# Two changes to a trap-filled film

Electrons cross a model film containing an exponential distribution of trap energies. The currents are calculated with drift alone and constant mobility; diffusion, omitted here, could alter them substantially in a real film this thin. The reference film is 200 nm thick, at 300 K, with total trap density $N_t=10^{19}$ cm⁻³. Each coloured curve changes one of these.

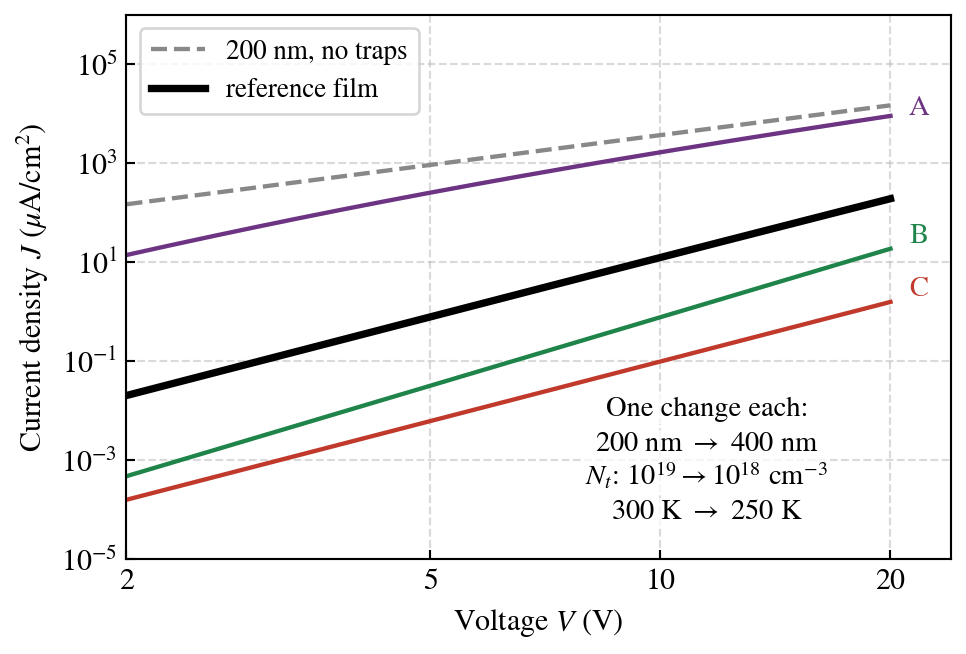

**Exercise.** Match A, B and C to the changes. Then predict the current density at 20 V and 300 K in a film that is 400 nm thick *and* has $N_t=10^{18}$ cm⁻³.

**Solution.** Only A lies above the reference: fewer traps leave more electrons free. Cooling steepens the curve, as in B; thickening leaves the slope unchanged, as in C.

For thickness $L$, the field scales as $V/L$ and its gradient as $V/L^2$. Doubling $L$ and quadrupling $V$ therefore preserves the charge density at corresponding depths, hence also the free density, but doubles the field. The current doubles:

$$J(4V,2L)=2J(V,L).$$

Test this by comparing black at 5 V with C at 20 V.

The rule needs no straight line, so it also holds for the bent curve A. At 5 V, A reads about $2.5\times10^2$ μA/cm². The new film therefore carries

$$J\approx2(2.5\times10^2)=5\times10^2\ \mu\text{A/cm}^2.$$